\section*{Turnbull mobility in a strained gold film}

\textbf{Problem.} A flat grain boundary stands perpendicular to a gold film on a rigid substrate. It separates a (001) grain from a (111) grain. Both carry the equal-biaxial elastic strain $\varepsilon=$ 0.2\,\% at $T=$ 300~K, and the film's top surface is traction-free. I need the boundary velocity and the time for a displacement $d=$ 100~nm.

The compiled room-temperature stiffnesses (D.~N. Blaschke) are $C_{11}=$ 192.44~GPa, $C_{12}=$ 162.98~GPa and $C_{44}=$ 42~GPa. For the boundary I assume an activation energy $Q=$ 0.8~eV, an attempt frequency $\nu=$ 10¹³~s$^{-1}$, a jump length $b=$ 0.25~nm and an atomic volume $\Omega=$ 0.017~nm$^3$. I also assume equal surface and interface energies for the two grains, so the driving pressure $P$ is their difference in elastic energy density. Positive $v$ means that the (001) grain grows.

\textbf{Driving pressure.} With film normal $\mathbf n$ and normal strain $e$, the strain tensor is $E_{ij}=\varepsilon(\delta_{ij}-n_in_j)+e\,n_in_j$; rotational symmetry about $\mathbf n$ excludes out-of-plane shear. In cube axes the energy density is
\begin{equation}
w=\tfrac12C_{11}\sum_iE_{ii}^2+C_{12}\sum_{i<j}E_{ii}E_{jj}+2C_{44}\sum_{i<j}E_{ij}^2 .
\end{equation}
Zero normal stress means $\partial w/\partial e=0$. Eliminating $e$ gives $w=Y\varepsilon^2$ with
\begin{equation}
\begin{aligned}
Y_{001}&=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\\
Y_{111}&=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\end{aligned}
\end{equation}
I get $Y_{001}=$ 79.4~GPa and $Y_{111}=$ 190~GPa. The (001) grain has the lower energy, and
\begin{equation}
P=(Y_{111}-Y_{001})\varepsilon^2=0.444\ \mathrm{MPa}.
\end{equation}

\textbf{Mobility.} An atom that joins the (001) grain releases $P\Omega$. I split this bias equally between the two barriers, $Q\mp P\Omega/2$. One net jump per boundary site transfers a layer of thickness $b$, so
\begin{equation}
\begin{aligned}
v&=b\nu\left[e^{-(Q-P\Omega/2)/k_BT}-e^{-(Q+P\Omega/2)/k_BT}\right]\\
&=2b\nu e^{-Q/k_BT}\sinh\frac{P\Omega}{2k_BT}.
\end{aligned}
\end{equation}
For $P\Omega\ll k_BT$ I replace $\sinh x$ by $x$:
\begin{equation}
v=MP,\qquad M=\frac{b\nu\Omega}{k_BT}e^{-Q/k_BT}.
\end{equation}
At $P=0$ the boundary position at one site, treated as independent of the other sites, steps by $+b$ and by $-b$, each at rate $\Gamma=\nu e^{-Q/k_BT}$. Its mean square displacement is $2\Gamma b^2t=2D_bt$, hence
\begin{equation}
D_b=b^2\nu e^{-Q/k_BT},\qquad M=\frac{D_b\Omega}{b\,k_BT}.
\end{equation}

\textbf{Numbers.} With $k_BT=$ 25.9~meV, the rate is $\Gamma=$ 0.364~s$^{-1}$ and $D_b=$ 0.0227~nm$^2$/s. Then
\begin{equation}
\begin{aligned}
M&=\frac{(0.0227\ \mathrm{nm^2/s})(0.017\ \mathrm{nm^3})}{(0.25\ \mathrm{nm})(25.9\ \mathrm{meV})}\\
&=0.373\ \mathrm{nm\,s^{-1}\,GPa^{-1}}.
\end{aligned}
\end{equation}
The velocity is $v=MP=$ 1.66 × 10⁻⁴~nm/s. At constant $P$ and $T$ the displacement takes $t=d/v=$ 6.04 × 10⁵~s.

I check the linear step: $P\Omega/k_BT=$ 0.00182, and the $\sinh$ velocity exceeds $MP$ by a fraction 1.4 × 10⁻⁷.

The activation energy enters exponentially. Lowering $Q$ by 0.1~eV, with the other parameters fixed, multiplies $M$ and $v$ by 47.9. The velocity and time therefore belong to this model boundary with its assumed $Q$, $\nu$, $b$ and $\Omega$.

The velocity falls by the same factor of 47.9 for every 0.1~eV added to $Q$ at all three strains, whereas doubling the strain only multiplies it by four. The curves show $v=MP$ on a logarithmic scale for $\varepsilon=$ 0.1, 0.2 and 0.4\,\%, with $T=$ 300~K and the assumed $\nu$, $b$ and $\Omega$ held fixed.

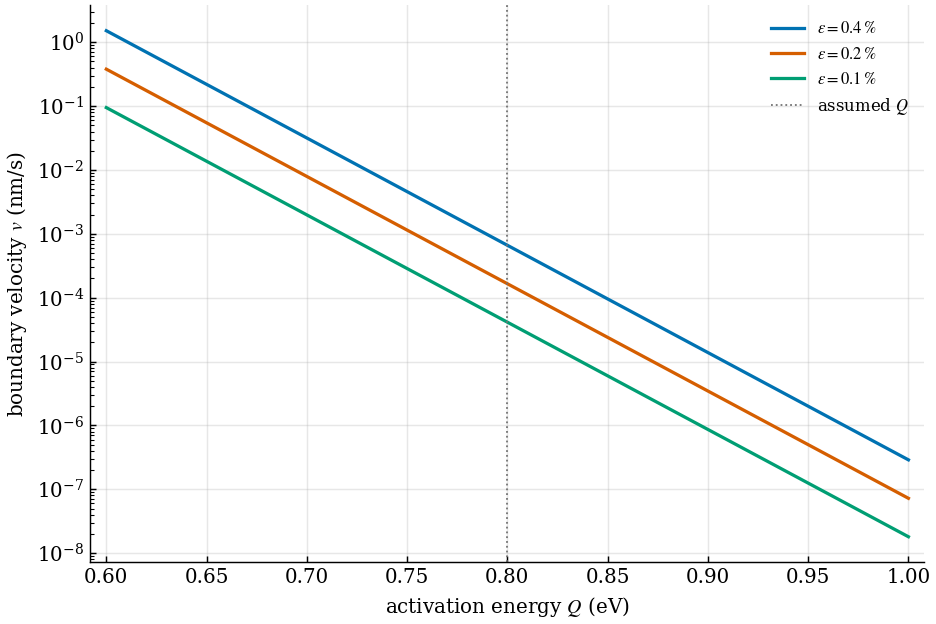

